# Which orders of amplitudes and multipliers does a coupled-cluster energy derivative need?

**Question**

I want the cubic force field of the process gas H₂O at the coupled-cluster level. The $2n+1$ rule for amplitudes and the $2n+2$ rule for Lagrange multipliers ask for the first-order response of both. Differentiating the energy three times asks for third-order amplitudes and no multipliers. Is there one rule that contains both prescriptions, and does it allow anything in between?

---

**Answer**

Amplitudes through order $k$ and multipliers through order $m$ give the energy through order $N$ when $2k+1\ge N$ and $k+m+1\ge N$. The six problems below derive this rule and apply it to a model of H₂O.

**Premises and conventions.** The nuclear displacements are $x=(x_1,\dots,x_d)$, with $x=0$ the reference geometry. The energy $E(x,t)$ depends on a finite column $t$ of real amplitudes, which are fixed by equally many real equations $\Omega(x,t)=0$. In coupled-cluster theory, with reference determinant $|0\rangle$, excitation operators $\tau_\mu$ and $T=\sum_\mu t_\mu\tau_\mu$,

$$E=\langle0|e^{-T}He^{T}|0\rangle,\qquad \Omega_\mu=\langle\mu|e^{-T}He^{T}|0\rangle,\qquad |\mu\rangle=\tau_\mu|0\rangle .$$

If the orbitals obey equations of their own, their parameters are counted among $t$ and their equations among $\Omega$.

Assume that $E$ and $\Omega$ are smooth, that $\Omega(0,t^{(0)})=0$, and that the Jacobian $A_{\mu\nu}=\partial\Omega_\mu/\partial t_\nu$ is invertible at this point, where it is called $A_0$. The implicit function theorem then gives a smooth solution $t^*(x)$ near $x=0$, and with it the energy surface $\mathcal E(x)=E(x,t^*(x))$.

Along a line $x=\varepsilon u$, the symbol $f^{(n)}$ denotes the coefficient of $\varepsilon^n$ in $f$, so it includes the factor $1/n!$. The Taylor polynomial through order $k$ is $f_{[k]}$, and $f_{[-1]}=0$. Stars are dropped on such coefficients and polynomials.

## Problem 1. The response equations

*Find the multipliers $z^*$ that make $L=E+z\cdot\Omega$ stationary, and the equations for the Taylor coefficients of $t^*$ and $z^*$.*

**Solution.** The gradient $\partial_zL=\Omega$ vanishes at $t^*$, so $L(x,t^*,z)=\mathcal E(x)$ for any $z$. The gradient $\partial_tL=\partial_tE+A^\top z$ vanishes there if

$$z^*=-(A^\top)^{-1}\partial_tE ,$$

which is smooth near $x=0$ because $A$ stays invertible.

Both conditions hold along the whole line, hence order by order. For $n\ge1$, the coefficient $t^{(n)}$ enters order $n$ of $\Omega$ as $A_0t^{(n)}$. For $n\ge0$, the coefficient $z^{(n)}$ enters order $n$ of $\partial_tL$ as $A_0^\top z^{(n)}$. Moving the remaining terms to the right gives

$$\begin{aligned}A_0\,t^{(n)}&=-\big[\Omega(\varepsilon u,t_{[n-1]})\big]^{(n)},\\ A_0^\top z^{(n)}&=-\big[\partial_tL(\varepsilon u,t_{[n]},z_{[n-1]})\big]^{(n)} .\end{aligned}\tag{1}$$

These systems are linear. The amplitude equations contain no multipliers, whereas the equation for $z^{(n)}$ uses amplitudes through order $n$.

## Problem 2. The error of the Lagrangian

*At fixed $x$, evaluate $L-\mathcal E$ at $t^*+\delta t$ and $z^*+\delta z$, for small $\delta t$ and arbitrary $\delta z$.*

**Solution.** Since $L$ is linear in $z$,

$$L(t^*+\delta t,z^*+\delta z)=L(t^*+\delta t,z^*)+\delta z\cdot\Omega(t^*+\delta t).$$

At $\delta t=0$ the first term equals $\mathcal E$ and has zero gradient, and the second term vanishes. Let $G$ be the matrix of second derivatives of $L$ with respect to $t$, taken at $z=z^*$. Taylor's theorem with integral remainder, applied to each term, gives

$$L-\mathcal E=\delta t\cdot\bar G\,\delta t+\delta z\cdot\bar A\,\delta t, \tag{2}$$

$$\bar G=\int_0^1(1-s)\,G(t^*+s\,\delta t)\,ds,\qquad \bar A=\int_0^1A(t^*+s\,\delta t)\,ds .$$

The error is therefore $O(\delta t\,\delta t)+O(\delta t\,\delta z)$. It has no term quadratic in $\delta z$, and no expansion in $\delta z$ was made.

## Problem 3. The elimination rule

*Let $L_{k,m}=L(\varepsilon u,t_{[k]},z_{[m]})$ with $k\ge0$ and $m\ge-1$. Through which order does it agree with $\mathcal E$? Show that this order cannot be raised in general.*

**Solution.** The truncation errors are

$$\delta t=-\varepsilon^{k+1}t^{(k+1)}+O(\varepsilon^{k+2}),\qquad \delta z=-\varepsilon^{m+1}z^{(m+1)}+O(\varepsilon^{m+2}).$$

The case $m=-1$ means $\delta z=-z^*$, which (2) admits. With $G_0$ the value of $G$ at the reference, $\bar G=\tfrac12G_0+O(\varepsilon)$ and $\bar A=A_0+O(\varepsilon)$. Inserting all this into (2) yields

$$\begin{aligned}L_{k,m}-\mathcal E={}&\tfrac12\,\varepsilon^{2k+2}\,t^{(k+1)}\cdot G_0\,t^{(k+1)}\\&+\varepsilon^{k+m+2}\,z^{(m+1)}\cdot A_0\,t^{(k+1)}+O(\varepsilon^{p+1}),\end{aligned}\tag{3}$$

where $p=\min(2k+2,\,k+m+2)$. All coefficients below order $p$ agree, which is the rule:

$$\boxed{\;\mathcal E^{(N)}=L_{k,m}^{(N)}\quad\text{if}\quad 2k+1\ge N\ \text{ and }\ k+m+1\ge N\;}\tag{4}$$

To see that the agreement can end there, take a single amplitude with $E=t^2/2$ and $\Omega=t-1/(1-\varepsilon)$. Then $A=G=1$ and $t^*=-z^*=1/(1-\varepsilon)$. The tails of the geometric series give $\delta t=-\varepsilon^{k+1}/(1-\varepsilon)$ and $\delta z=\varepsilon^{m+1}/(1-\varepsilon)$, so (2) becomes

$$L_{k,m}-\mathcal E=\frac{\tfrac12\varepsilon^{2k+2}-\varepsilon^{k+m+2}}{(1-\varepsilon)^2}.$$

The coefficient of $\varepsilon^p$ is $\tfrac12$ for $k<m$, $-\tfrac12$ for $k=m$ and $-1$ for $k>m$. In this example order $p$ is wrong for every pair $(k,m)$.

## Problem 4. The minimal pairs

*For given $N$, list the pairs that satisfy (4) and in which neither order can be lowered. Identify the two prescriptions of the question.*

**Solution.** The first inequality means $k\ge\lfloor N/2\rfloor$, and the second means $m\ge N-1-k$. The lowest value $m=-1$ is reached at $k=N$. The minimal pairs are thus

$$(k,m)=(k,\;N-1-k),\qquad \lfloor N/2\rfloor\le k\le N .$$

For these pairs the first inequality is equivalent to $m\le k$. The amplitudes that are kept therefore suffice to solve (1) for the multipliers that are kept.

| $N$ | lowest $k$ | in between | no multipliers |
|---|---|---|---|
| 1 | $(0,0)$ | none | $(1,-1)$ |
| 2 | $(1,0)$ | none | $(2,-1)$ |
| 3 | $(1,1)$ | $(2,0)$ | $(3,-1)$ |
| 4 | $(2,1)$ | $(3,0)$ | $(4,-1)$ |

At the lowest $k$, order $N=2n+1$ takes the pair $(n,n)$, and order $N=2n+2$ takes $(n+1,n)$. Amplitudes through order $n$ thus reach order $2n+1$. Multipliers through order $n$ reach order $2n+2$, provided the amplitudes go through order $n+1$. These are the $2n+1$ and $2n+2$ rules.

At the other end, $L_{N,-1}=E(\varepsilon u,t_{[N]})$ amounts to direct differentiation of the energy. Between the two ends, each added order of amplitudes eliminates one order of multipliers.

## Problem 5. Three routes to cubic force constants

*Write out the three minimal formulas for $N=3$, and count the linear systems needed for $d$ coordinates.*

**Solution.** Define $L_0=E+z^{(0)}\cdot\Omega$ and $D=u\cdot\partial_x+t^{(1)}\cdot\partial_t$, with $t^{(1)}$ held constant. All derivatives are evaluated at $x=0$, $t=t^{(0)}$. By the chain rule, a function $f(x,t)$ has the third-order coefficient

$$\tfrac16D^3f+t^{(2)}\cdot D\,\partial_tf+t^{(3)}\cdot\partial_tf .$$

Introduce the abbreviations

$$P=\tfrac16D^3L_0,\qquad b=\tfrac12D^2\Omega,\qquad c=D\,\partial_tL_0 .$$

Equations (1) then include $A_0t^{(2)}=-b$ and $A_0^\top z^{(1)}=-c$. Dropping the coefficients that each truncation omits leaves

$$\begin{aligned}L_{1,1}^{(3)}&=P+z^{(1)}\cdot b,\\ L_{2,0}^{(3)}&=P+c\cdot t^{(2)},\\ L_{3,-1}^{(3)}&=\tfrac16D^3E+t^{(2)}\cdot D\,\partial_tE+t^{(3)}\cdot\partial_tE .\end{aligned}\tag{5}$$

The first two lines both equal $P-c\cdot A_0^{-1}b$, with the inverse acting to the left in one and to the right in the other. The pair $(1,0)$ violates the second inequality of (4) and gives $P$. Its error is $-z^{(1)}\cdot b=z^{(1)}\cdot A_0t^{(2)}$, in agreement with (3).

The cubic force constants $F_{\alpha\beta\gamma}$ are the third derivatives of $\mathcal E$ with respect to $x$ at $x=0$. Since (4) holds for every direction $u$,

$$\mathcal E^{(3)}=\frac16\sum_{\alpha\beta\gamma}F_{\alpha\beta\gamma}u_\alpha u_\beta u_\gamma,\qquad F_{\alpha\beta\gamma}=\frac{\partial^3\mathcal E^{(3)}}{\partial u_\alpha\,\partial u_\beta\,\partial u_\gamma}. \tag{6}$$

Each $t^{(n)}$ or $z^{(n)}$ is a homogeneous polynomial of degree $n$ in $u$. It has $\binom{n+d-1}{n}$ coefficient vectors, and each of them solves one linear system. Summing over $1\le n\le k$ for the amplitudes and $0\le n\le m$ for the multipliers gives, without use of symmetry,

$$n_{\rm lin}=\binom{k+d}{d}-1+\binom{m+d}{d}, \tag{7}$$

where the last term is zero for $m=-1$.

## Problem 6. The cubic force field of a model H₂O

*Take a bent reference geometry with two equivalent O–H bonds of length $r_0$ at an angle $\theta_0$. The coordinates are $x_i=(r_i-r_0)/\ell$ for $i=1,2$ and $x_3=\theta-\theta_0$ in radians. Find the cubic force constants of the following model at the coupled-cluster doubles level, $T=t_1\tau_1+t_2\tau_2$.*

Each bond holds one electron pair, in either its bonding or its antibonding orbital. The double excitation $\tau_i$ lifts the pair of bond $i$. It obeys $\tau_i^2=0$ and commutes with the operators of the other bond. The Hamiltonian is

$$H=V+\sum_{i=1}^2\left[\Delta_i\,\tau_i\tau_i^\dagger+\kappa(\tau_i+\tau_i^\dagger)\right]+J(\tau_1\tau_2^\dagger+\tau_2\tau_1^\dagger),$$

$$\Delta_i=\Delta_0e^{-x_i},\qquad J=J_0\,e^{-(x_1+x_2)/2-x_3}.$$

The reference energy $V$ is $V_0\sum_{i=1}^2(1-e^{-x_i})^2$ plus linear and quadratic terms in $x$, which drop out of third derivatives. These forms are assumed, and so are the values $\Delta_0$ = 20 eV, $\kappa$ = 3 eV, $J_0$ = 2 eV, $V_0$ = 5 eV and $\ell$ = 0.5 Å. The resulting force constants are those of the model.

**Solution.** Use $e^T=(1+t_1\tau_1)(1+t_2\tau_2)$ and $\langle i|e^{-T}=\langle i|-t_i\langle0|$. With $\mathbf 1=(1,1)^\top$ and $\circ$ for the componentwise product, the projections are

$$E=V+\kappa\,\mathbf 1\cdot t,\qquad \Omega=\kappa(\mathbf 1-t\circ t)+Mt,\qquad M=\begin{pmatrix}\Delta_1&J\\J&\Delta_2\end{pmatrix}.$$

**Zeroth order.** Put $S=\Delta_0+J_0$ and $R=\sqrt{S^2+4\kappa^2}$. The solution that vanishes as $\kappa\to0$, and its multipliers, are

$$t^{(0)}=\frac{S-R}{2\kappa}\,\mathbf 1,\qquad z^{(0)}=-\frac{\kappa}{R}\,\mathbf 1 ,$$

with components −0.134 and −0.132, respectively. The Jacobian $A_0=M^{(0)}-2\kappa\operatorname{diag}t^{(0)}$ has the eigenvalues $R$ = 22.8 eV and $R-2J_0$ = 18.8 eV. It is invertible, so (4) applies.

**Responses.** With $w=(u_1+u_2)/2+u_3$, expanding the exponentials gives

$$M^{(n)}=\frac{(-1)^n}{n!}\begin{pmatrix}\Delta_0u_1^n&J_0w^n\\J_0w^n&\Delta_0u_2^n\end{pmatrix}.$$

The ingredients of (5) become

$$\begin{aligned}A_0t^{(1)}&=-M^{(1)}t^{(0)},\\ b&=M^{(2)}t^{(0)}+M^{(1)}t^{(1)}-\kappa\,t^{(1)}\circ t^{(1)},\\ c&=M^{(1)}z^{(0)}-2\kappa\,t^{(1)}\circ z^{(0)},\\ P&=V^{(3)}+z^{(0)}\cdot\big(M^{(3)}t^{(0)}+M^{(2)}t^{(1)}\big),\\ A_0t^{(3)}&=-M^{(3)}t^{(0)}-M^{(2)}t^{(1)}-M^{(1)}t^{(2)}+2\kappa\,t^{(1)}\circ t^{(2)} .\end{aligned}$$

The last line of (5) reduces to $V^{(3)}+\kappa\,\mathbf 1\cdot t^{(3)}$. Every route contains the same term $V^{(3)}=-V_0(u_1^3+u_2^3)$, so the routes are compared through the correlation energy $\mathcal E_c=\mathcal E-V$.

For the stretch of one bond, $u=(1,0,0)$, the first-order amplitudes are (−0.136, 0.00662) and the first-order multipliers are (−0.128, 0.00575). The third-order coefficients follow:

| $(k,m)$ | satisfies (4) for $N=3$ | value for $\mathcal E_c^{(3)}$ in eV |
|---|---|---|
| $(1,1)$ | yes | −0.040999 |
| $(2,0)$ | yes | −0.040999 |
| $(3,-1)$ | yes | −0.040999 |
| $(1,0)$ | no | 0.12274 |

The error in the last row is $z^{(1)}\cdot A_0t^{(2)}$ = 0.164 eV.

**The force field.** Apply (6) to $L_{1,1}^{(3)}$. Exchange of the two bonds leaves six distinct constants. The reference energy adds $-6V_0$ to $F_{111}$ and $F_{222}$. Dividing by $\ell$ once for each stretch index converts the totals to derivatives with respect to $r_1$, $r_2$ and $\theta$.

| $\alpha\beta\gamma$ | correlation part of $F_{\alpha\beta\gamma}$ in eV | total constant in $r_1,r_2,\theta$ |
|---|---|---|
| $111$, $222$ | −0.246 | −242 eV Å⁻³ |
| $112$, $122$ | 0.00366 | 0.0293 eV Å⁻³ |
| $113$, $223$ | −0.00332 | −0.0133 eV Å⁻² rad⁻¹ |
| $123$ | −0.0180 | −0.0722 eV Å⁻² rad⁻¹ |
| $133$, $233$ | 0.0267 | 0.0535 eV Å⁻¹ rad⁻² |
| $333$ | −0.0371 | −0.0371 eV rad⁻³ |

For $x_1=x_2$ the amplitude equations reduce to one quadratic, whose root gives

$$\mathcal E_c=\Delta_1+J-\sqrt{(\Delta_1+J)^2+4\kappa^2}.$$

Its third derivative with respect to $x_3$ at $x=0$ is −0.0371 eV, which reproduces the last row without response equations.

Comparing the truncated Lagrangians $L_{k,m}$ with this closed form along the bend $u=(0,0,1)$, with both bonds held at $r_0$, gives the errors plotted for five pairs $(k,m)$. On logarithmic axes their slopes at small $\varepsilon$ approach $p=\min(2k+2,\,k+m+2)$, as (3) predicts. The error of $(1,0)$ is of third order and spoils the cubic constant, those of the three minimal pairs $(1,1)$, $(2,0)$ and $(3,-1)$ differ in size but all start at fourth order, and that of $(2,1)$ starts at fifth order.

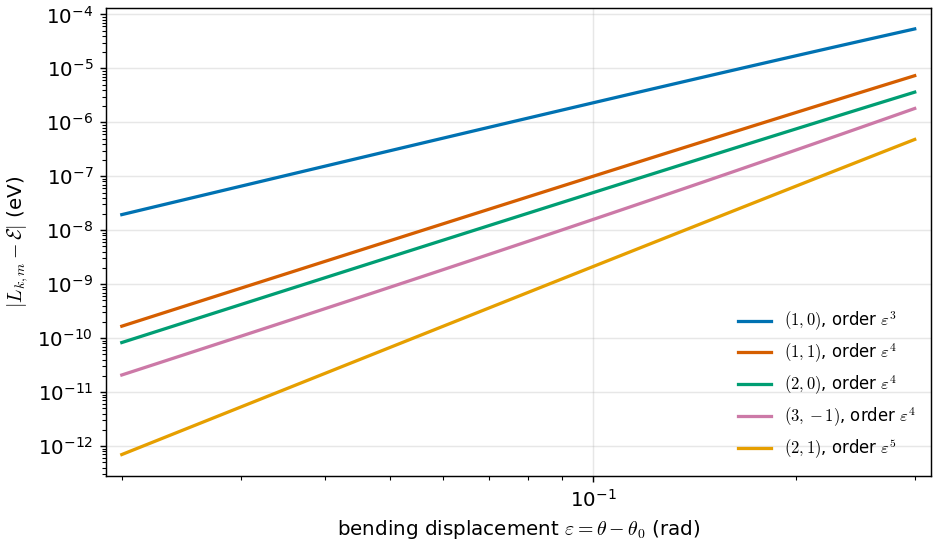

By (7) with $d=3$, this force field takes 19 linear systems by the multiplier-free route $(3,-1)$, 10 by the route $(2,0)$ and 7 by the route $(1,1)$. The last and smallest set consists of one system for $z^{(0)}$, three for the first-order amplitudes and three for the first-order multipliers.